Dear colleague,

A thin line of width $W$ at a height $h\ll W$ above a ground plane has a capacitance per unit length that exceeds the parallel-plate value $\varepsilon W/h$ by a fringing term, and this term grows as the logarithm of $W/h$. The seven problems below derive it and evaluate it for your aluminium line in SiO₂, on the following premises.

The conductors are equipotential sheets of zero thickness, infinitely long in the direction normal to the $xy$ plane. They lie in a uniform, linear, isotropic dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ that carries no space charge, so the potential $\phi$ obeys Laplace's equation. I require $\phi$ to be bounded. Units are SI, and charges and capacitances are per unit length. In Problems 1 to 5 there are two plates, at $y=+d/2$ and $y=-d/2$, with potentials $+V/2$ and $-V/2$ and $V>0$. Their capacitance is $C=Q/V$, where $Q$ is the charge on both faces of the upper plate together.

I put $z=x+iy$ and write $\phi$ as the imaginary part of an analytic function $\Omega(z)=\psi+i\phi$. The field strength is then $\mathcal E=|d\Omega/dz|$. The upper plate is at the highest potential, so by the maximum principle its surface charge density $\sigma$ is positive, and $\sigma=\varepsilon\mathcal E$ on each face. The Cauchy–Riemann equations equate the normal derivative of $\phi$, up to sign, to the tangential derivative of $\psi$. The charge between two points of a face is therefore

$$q=\int\sigma\,|dz|=\varepsilon\,|\psi_2-\psi_1| .\tag{1}$$

## Problem 1. The map of a single edge

Let the plates be semi-infinite and occupy $x\le 0$. Construct an analytic function $z(w)$ that maps the strip $-\pi<v<\pi$ of the plane $w=u+iv$ onto the $z$ plane cut along the two plates. Find which points belong to the inner face of the upper plate and which to its outer face.

**Solution.** The Schwarz–Christoffel theorem states that a polygon with interior angles $\alpha_j\pi$ is the image of the upper half of a $\zeta$ plane under a map with

$$\frac{dz}{d\zeta}=A\prod_j(\zeta-\zeta_j)^{\alpha_j-1}.$$

The real numbers $\zeta_j$ are the preimages of the vertices. Three of them may be chosen freely, in the order in which the vertices follow each other, and a vertex with its preimage at infinity contributes no factor. The far end of a channel between parallel sides counts as a vertex with $\alpha=0$.

The arrangement is symmetric about the midplane $y=0$, so take as the polygon the half-plane $y>0$ cut along the upper plate. It has three vertices. At the edge of the plate the boundary turns back on itself and the interior angle is $2\pi$; I place this vertex at $\zeta=-1$. The far end of the gap has angle zero and goes to $\zeta=0$. The point at infinity outside the gap goes to $\zeta=\infty$. Then

$$\frac{dz}{d\zeta}=A\,\frac{\zeta+1}{\zeta},\qquad z=A(\zeta+\ln\zeta)+B,$$

with $0\le\arg\zeta\le\pi$.

The positive real axis must become the midplane, traversed from $x=-\infty$ to $x=+\infty$, so $A$ is positive and $B$ is real. On the negative real axis $\ln\zeta=\ln|\zeta|+i\pi$, which gives $y=\pi A$. This is the height $d/2$ of the plate, so $A=d/2\pi$. The edge lies at $x=0$ if $-A+B=0$. With $\zeta=e^w$ the upper half-plane becomes the strip $0<v<\pi$, and

$$z=\frac{d}{2\pi}\left(1+w+e^{w}\right).\tag{2}$$

This function is real for real $w$, so the Schwarz reflection principle extends it to $-\pi<v<0$, which covers the lower half of the arrangement. Its real and imaginary parts are

$$x=\frac{d}{2\pi}\left(1+u+e^u\cos v\right),\qquad y=\frac{d}{2\pi}\left(v+e^u\sin v\right).$$

On $v=\pm\pi$ you find $y=\pm d/2$, and the distance $s=-x$ from the edge is

$$s=\frac{d}{2\pi}\left(e^u-1-u\right).\tag{3}$$

As $u$ rises from $-\infty$ to $+\infty$, this distance falls from infinity to zero at $u=0$ and then rises to infinity again. Each point of the plate is thus met twice, once for each face. For $v=\pi-\delta$ with small positive $\delta$, the height above the plate is $y-d/2\simeq(d/2\pi)(e^u-1)\,\delta$. Hence $u<0$ is the inner face and $u>0$ is the outer face.

## Problem 2. The field and the surface charge

Find the field strength everywhere. Give its course along the midplane, and give the charge density on the upper plate deep inside the gap, close to the edge, and far out on the outer face.

**Solution.** In the $w$ plane the plates are the parallel lines $v=\pm\pi$. The bounded harmonic function with the values $\pm V/2$ on them is $\phi=Vv/2\pi$, and a conformal map keeps it harmonic. Therefore

$$\Omega=\frac{V}{2\pi}\,w,\qquad \psi=\frac{V}{2\pi}\,u .$$

The curves of constant $v$ are the equipotentials, and the curves of constant $u$ are the field lines. Dividing $d\Omega/dw$ by $dz/dw$ gives

$$\mathcal E=\frac{V}{d}\,\frac{1}{|1+e^{w}|}.\tag{4}$$

On the midplane $w=u$ is real, and the field falls monotonically from $V/d$ inside the gap to zero far outside. The point between the two edges, $x=0$, has $1+u+e^u=0$. The root is $u=$ −1.28, and the field there is 0.782 times $V/d$. The field has dropped to half of $V/d$ at $u=0$, which is the point $x=d/\pi$ outside the gap.

On the upper plate $e^w=-e^u$, so

$$\sigma=\frac{\varepsilon V}{d}\,\frac{1}{|e^u-1|}.\tag{5}$$

Equations (3) and (5) give $\sigma(s)$ in parametric form, and the three limits follow by eliminating $u$.

Deep inside the gap $u$ is large and negative, and (3) gives $u\simeq-1-2\pi s/d$. Then

$$\sigma\simeq\frac{\varepsilon V}{d}\left(1+e^{-1-2\pi s/d}\right).\tag{6}$$

The disturbance from the edge dies out on the inner face with the decay length $d/2\pi$.

Close to the edge $|u|\ll1$, so $s\simeq du^2/4\pi$ and $|e^u-1|\simeq|u|$. On either face

$$\sigma\simeq\frac{\varepsilon V}{\sqrt{4\pi s d}} .$$

This singularity is integrable, so the edge holds a finite charge.

Far out on the outer face $e^u\simeq2\pi s/d\gg1$, and

$$\sigma\simeq\frac{\varepsilon V}{2\pi s}.\tag{7}$$

The spacing $d$ has dropped out, and the decay is a power law whose integral diverges logarithmically at large $s$.

## Problem 3. The charge near one edge

Find the charge on each face of the upper plate between the edge and a distance $s\gg d$.

**Solution.** Put $p=2\pi s/d$. By (3), the two points at distance $s$ correspond to the roots $u_-<0$ and $u_+>0$ of

$$e^u-1-u=p .$$

The edge is at $u=0$, so (1) gives the charges of the inner and outer faces as

$$q_{\rm in}=-\frac{\varepsilon V}{2\pi}\,u_-,\qquad q_{\rm out}=\frac{\varepsilon V}{2\pi}\,u_+ .$$

For the negative root, write the equation as $u_-=-(1+p)+e^{u_-}$. The last term is of order $e^{-p}$. For the positive root, write it as

$$u_+=\ln(1+p+u_+)=\ln p+\ln\!\left(1+\frac{1+u_+}{p}\right),$$

where the last term is of order $(\ln p)/p$. Dropping these two terms, which vanish as $p\to\infty$, you obtain

$$q_{\rm in}(s)\simeq\frac{\varepsilon V}{2\pi}\left(\frac{2\pi s}{d}+1\right),\qquad q_{\rm out}(s)\simeq\frac{\varepsilon V}{2\pi}\ln\frac{2\pi s}{d}.\tag{8}$$

The inner face carries the parallel-plate charge $\varepsilon Vs/d$ and an excess $\varepsilon V/2\pi$. This excess equals the charge that a uniform field would put on an extra width $d/2\pi$. The charge of the outer face grows without bound as $s$ increases. For a plate of finite width, the outer charge must therefore depend on that width.

## Problem 4. Two strips of finite width

Let the plates be strips that occupy $|x|\le W/2$, with $W\gg d$. Find $C$, including the terms that stay finite as $W/d\to\infty$. To do so, find the outer charge density on the scale of $W$ and match it to the edge solution.

**Solution.** On the scale of $W$ the gap shrinks to nothing, and both strips merge with the segment $|x|<W/2$ of the line $y=0$. Seen from above, this segment has the potential $V/2$. The rest of the line has the potential zero, because $\phi$ is odd in $y$. Poisson's integral for the half-plane solves this Dirichlet problem:

$$\phi=\frac{V}{2\pi}\int_{-W/2}^{W/2}\frac{y\,dx'}{(x-x')^2+y^2}
=\frac{V}{2\pi}\left[\arctan\frac{W/2-x}{y}+\arctan\frac{W/2+x}{y}\right].$$

The density on the outer face is $-\varepsilon\,\partial\phi/\partial y$ at $y\to0^+$. In terms of the distance $s=W/2-x$ from the right edge it is

$$\sigma=\frac{\varepsilon V}{2\pi}\left(\frac1s+\frac1{W-s}\right).\tag{9}$$

For $s\ll W$ this reduces to (7). The edge solution and the wide-scale solution thus agree in the range $d\ll s\ll W$, and I join them at a point $s_0$ in that range.

Take the right half of the upper strip. From the edge to $s_0$, its outer face carries $q_{\rm out}(s_0)$ as given by (8). From $s_0$ to the centre it carries the integral of (9),

$$\frac{\varepsilon V}{2\pi}\int_{s_0}^{W/2}\left(\frac1s+\frac1{W-s}\right)ds=\frac{\varepsilon V}{2\pi}\ln\frac{W-s_0}{s_0}.$$

The sum of the two parts is

$$\frac{\varepsilon V}{2\pi}\left[\ln\frac{2\pi s_0}{d}+\ln\frac{W-s_0}{s_0}\right]\;\longrightarrow\;\frac{\varepsilon V}{2\pi}\ln\frac{2\pi W}{d}\qquad\left(\frac{s_0}{W}\to0\right),$$

and the joining point has cancelled.

On the inner face, (6) shows that the disturbance from an edge has fallen to order $e^{-\pi W/d}$ at the centre. I drop this term and use (8) up to $s=W/2$, which gives the inner charge $(\varepsilon V/2\pi)(\pi W/d+1)$ for the half strip. Adding the two faces, doubling for the left half and dividing by $V$ gives

$$C\simeq\frac{\varepsilon W}{d}\left[1+\frac{d}{\pi W}\left(1+\ln\frac{2\pi W}{d}\right)\right].\tag{10}$$

The fringing part consists of $\varepsilon/\pi$ from the inner face and $(\varepsilon/\pi)\ln(2\pi W/d)$ from the outer face.

If you cut off the single-edge charge $q_{\rm out}$ at $s=W/2$, you get $\ln(\pi W/d)$ in place of $\ln(2\pi W/d)$. The missing capacitance, $(\varepsilon/\pi)\ln2$, is the contribution of the term $1/(W-s)$ in (9). Each edge thus induces a finite charge on the far half of the outer face, however wide the strip is.

## Problem 5. The remainder

Solve the two-strip problem for arbitrary $W/d$ with a second Schwarz–Christoffel map. Recover (10) from it and find the next term.

**Solution.** No flux crosses the symmetry line $x=0$, so it suffices to treat the half-plane $x>0$, cut along the two half strips. This polygon has four right angles, where the faces of the strips meet the symmetry line, and two angles $2\pi$ at the edges. Its symmetry in $y$ lets me place the preimages symmetrically on the real axis of a $t$ plane. The inner faces meet the symmetry line at $t=\pm1$ and the outer faces at $t=\pm1/k$, with $0<k<1$. The edges lie between these points, at $k^2t^2=b$. The map is

$$\frac{dz}{dt}=-iA_1\,\frac{b-k^2t^2}{\sqrt{(1-t^2)(1-k^2t^2)}},$$

with $A_1>0$, $z(0)=0$ and the root positive at $t=0$.

Put $k'^2=1-k^2$ and $\Delta(\theta)=\sqrt{1-k'^2\sin^2\theta}$. The incomplete elliptic integrals of modulus $k'$ are

$$F(\theta,k')=\int_0^\theta\frac{d\theta'}{\Delta(\theta')},\qquad E(\theta,k')=\int_0^\theta\Delta(\theta')\,d\theta' .$$

I write $K'$ and $E'$ for their values at $\theta=\pi/2$, and $K$ and $E$ for the complete integrals of modulus $k$.

*The capacitance.* The function $\int_0^t[(1-t'^2)(1-k^2t'^2)]^{-1/2}dt'$ maps the upper half of the $t$ plane onto a rectangle. The half strips become two opposite sides of length $K'$, on which the real part of this function is $\pm K$. The other two sides are images of the symmetry line and carry no flux, so the field in the rectangle is uniform. By (1) each half strip holds the charge $(\varepsilon V/2)(K'/K)$, and

$$C=\varepsilon\,\frac{K'}{K}.\tag{11}$$

*The geometry.* Along a strip, substitute $k|t|=\Delta(\theta)$. The angle runs from $0$ at the centre of the outer face to $\pi/2$ at the centre of the inner face, and

$$\frac{|dt|}{\sqrt{(t^2-1)(1-k^2t^2)}}=\frac{d\theta}{\Delta},\qquad x(\theta)=A_1\left[E(\theta,k')-b\,F(\theta,k')\right].$$

The inner face must end at $x=0$, which fixes $b=E'/K'$. The segment $-1<t<1$ spans the gap, so

$$d=2\left[E-(1-b)K\right]A_1=\frac{\pi A_1}{K'},$$

where I have used Legendre's relation $EK'+E'K-KK'=\pi/2$. The edge is the point $\theta_e$ at which $\Delta^2=b$, and there $x=W/2$. Hence

$$\frac Wd=\frac2\pi\left[K'E(\theta_e,k')-E'F(\theta_e,k')\right],\qquad \sin^2\theta_e=\frac{1-E'/K'}{k'^2}.\tag{12}$$

Equations (11) and (12) give $C$ and $W/d$ in terms of the parameter $k$, with no condition on the width.

*Wide strips.* Let $k\to0$ and put $\Lambda=\ln(4/k)$. Up to terms of order $k^2$ times a power of $\Lambda$, the complete integrals are $K=\pi/2$, $K'=\Lambda$ and $E'=1$. On the range $0\le\theta\le\theta_e$ you have $\Delta^2\ge b\simeq1/\Lambda\gg k^2$, so $\Delta=\cos\theta$ to the same accuracy. It follows that $\cos^2\theta_e=1/\Lambda$, that $E(\theta_e,k')=\sqrt{1-1/\Lambda}$, and that $F(\theta_e,k')=\operatorname{arcosh}\sqrt\Lambda$. Equations (11) and (12) become

$$C=\frac{2\varepsilon\Lambda}{\pi},\qquad \frac{\pi W}{2d}=\sqrt{\Lambda(\Lambda-1)}-\operatorname{arcosh}\sqrt\Lambda .\tag{13}$$

Since $k^2=16e^{-2\Lambda}$, the terms dropped here decrease exponentially with $W/d$.

For large $\Lambda$ the square root is $\Lambda-\tfrac12-1/(8\Lambda)$ and the inverse hyperbolic cosine is $\tfrac12\ln(4\Lambda)-1/(4\Lambda)$, each up to order $\Lambda^{-2}$. With $L=\pi W/d$ and $c=\pi C/\varepsilon=2\Lambda$, the second equation of (13) reads

$$c=L+1+\ln(2c)-\frac1{2c}+O(c^{-2}).$$

Putting $c=L$ in the logarithm gives $c\simeq L+1+\ln(2L)$, which is (10). Inserting this value once more gives $\ln(2c)\simeq\ln(2L)+[1+\ln(2L)]/L$, and therefore

$$\frac C\varepsilon\simeq\frac Wd+\frac1\pi\left(1+\ln\frac{2\pi W}{d}\right)+\frac{d}{\pi^2W}\left(\frac12+\ln\frac{2\pi W}{d}\right),\tag{14}$$

with a remainder of order $(\ln L)^2/L^2$. The last term of (14) is the leading error of (10), and it vanishes as $W/d\to\infty$.

The table compares both expansions with the full solution, at the ratios $W/d$ that (12) gives for four values of $k$. The deviations are relative to (11).

| $k$ | $W/d$ | $C/\varepsilon$ from (11) | $C/\varepsilon$ from (10) | Deviation of (10), % | Deviation of (14), % |
|---|---|---|---|---|---|
| 0.1 | 1.195 | 2.347 | 2.155 | -8.16 | 0.93 |
| 0.01 | 2.499 | 3.814 | 3.694 | -3.17 | 0.29 |
| 0.001 | 3.857 | 5.280 | 5.190 | -1.71 | 0.13 |
| 0.0001 | 5.243 | 6.746 | 6.673 | -1.08 | 0.07 |

In each row (10) lies below the full value and (14) comes closer to it. The relative deficit of (10) shrinks from row to row as the strips widen.

The expansions (10) and (14) are compared with the full solution in the figure, which shows the fringing part $C/\varepsilon-W/d$ against $W/d$; the points are the four rows of the table, and the curve that runs through them is the wide-strip form (13). On the logarithmic axis (10) is a straight line, which the solution approaches from above as the strips widen. Equation (14) lies slightly above the solution and stays close to it even where $W$ is comparable to $d$.

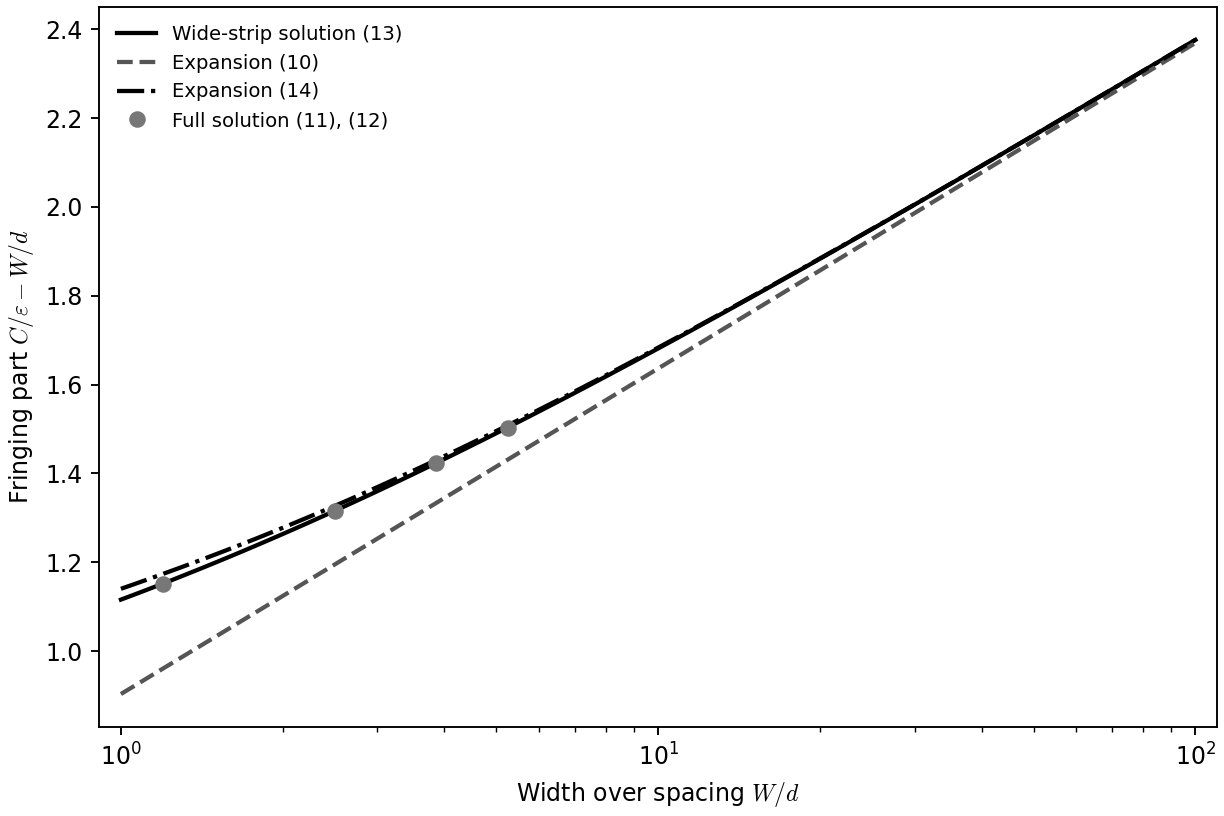

## Problem 6. A line over a ground plane

A strip of width $W$ at potential $U$ lies at a height $h$ above an infinite grounded plane $y=0$. The dielectric fills the whole half-space $y>0$, above the strip as well as below it. Find the capacitance $C_g=Q/U$ for $W\gg 2h$.

**Solution.** Reflect the strip in the plane and give the image the potential $-U$. The result is the pair of Problem 4, with

$$d=2h,\qquad V=2U .$$

The potential of this pair is odd in $y$ and so vanishes on $y=0$. In the upper half-space it obeys Laplace's equation, is bounded, and equals $U$ on the strip. By the uniqueness theorem for the Dirichlet problem it is the potential you are looking for.

The strip therefore carries the same charge as the upper plate of the pair, $Q=CV=2CU$. Thus $C_g$ is twice the capacitance of the pair at spacing $2h$, and (10) gives

$$C_g\simeq\frac{\varepsilon W}{h}\left[1+\frac{2h}{\pi W}\left(1+\ln\frac{\pi W}{h}\right)\right].\tag{15}$$

By (14), the next term to be added is

$$\delta C_g=\frac{4\varepsilon h}{\pi^2W}\left(\frac12+\ln\frac{\pi W}{h}\right).\tag{16}$$

For arbitrary width, $C_g=2\varepsilon K'/K$, with $k$ fixed by setting the ratio in (12) equal to $W/2h$. The field scale $V/d$ of Problem 2 becomes $U/h$, and the midplane of that problem becomes the surface of the ground plane.

## Problem 7. Your aluminium line in SiO₂

An Al line of width $W=$ 10 µm runs at a height $h=$ 1 µm above a ground plane and is fully embedded in SiO₂. Model the line as an equipotential strip of zero thickness. Model the oxide as a uniform dielectric that fills the half-space, with an assumed relative permittivity $\varepsilon_r=$ 4. All the numbers below belong to this model.

(a) Find the capacitance per unit length and its division between the two faces of the line.

(b) Find the error of (15) for this line.

(c) Suppose that you deduce $\varepsilon_r$ from the capacitance with the parallel-plate formula. Find the error, and decide whether subtracting the capacitances of two lines, of widths $W$ and $W_2=$ 20 µm, removes it.

**Solution.** (a) The ratio $W/h$ is 10, and the three terms of (15) are as follows.

| Contribution | Expression | Value, pF/m |
|---|---|---|
| Uniform field under the line | $\varepsilon W/h$ | 354.2 |
| Excess on the lower face, both edges | $2\varepsilon/\pi$ | 22.5 |
| Upper face | $(2\varepsilon/\pi)\ln(\pi W/h)$ | 77.7 |
| Sum | Equation (15) | 454.4 |

Fringing raises the capacitance by 28.3 % above the parallel-plate value. The upper face holds 17.1 % of the total charge, and it supplies the larger part of the fringing term.

(b) Equation (16) gives $\delta C_g=$ 5.67 pF/m, which brings the total to 460.1 pF/m. For the full solution, set $d=2h$ in (13) and solve for $\Lambda$. The root is $\Lambda=$ 10.20, and the corresponding $k=4e^{-\Lambda}$, inserted in (12), returns $W/d=$ 5.000. With this $k$,

$C_g=2\varepsilon K'/K=$ 459.8 pF/m.

Equation (15) is thus low by 1.2 %. With (16) added, the result is high by 0.076 %.

(c) Take the full value from (b) as your reading. The parallel-plate formula turns it into an apparent relative permittivity $C_gh/(\varepsilon_0W)=$ 5.19, which is 29.8 % above the value put into the model.

Subtracting two lines would remove a fringing term that is independent of the width. According to (15), however,

$$C_g(W_2)-C_g(W)\simeq\frac{\varepsilon\,(W_2-W)}{h}\left[1+\frac{2h}{\pi(W_2-W)}\ln\frac{W_2}{W}\right].$$

The excess charge of the lower face cancels, while the logarithm from the upper face leaves a remainder. For your two widths, this formula makes the permittivity deduced from the difference too high by 4.4 %. Solving (13) for both widths gives 3.8 %. The subtraction therefore reduces the error but does not remove it.

To account for the fringing field with a single line, solve the sum of (15) and (16) for the permittivity:

$$\varepsilon_r\simeq\frac{C_g}{\varepsilon_0}\left[\frac Wh+\frac2\pi\left(1+\ln\frac{\pi W}{h}\right)+\frac{4h}{\pi^2W}\left(\frac12+\ln\frac{\pi W}{h}\right)\right]^{-1}.$$

Applied to the same reading, this returns $\varepsilon_r=$ 3.997 for the model line whose assumed value is 4.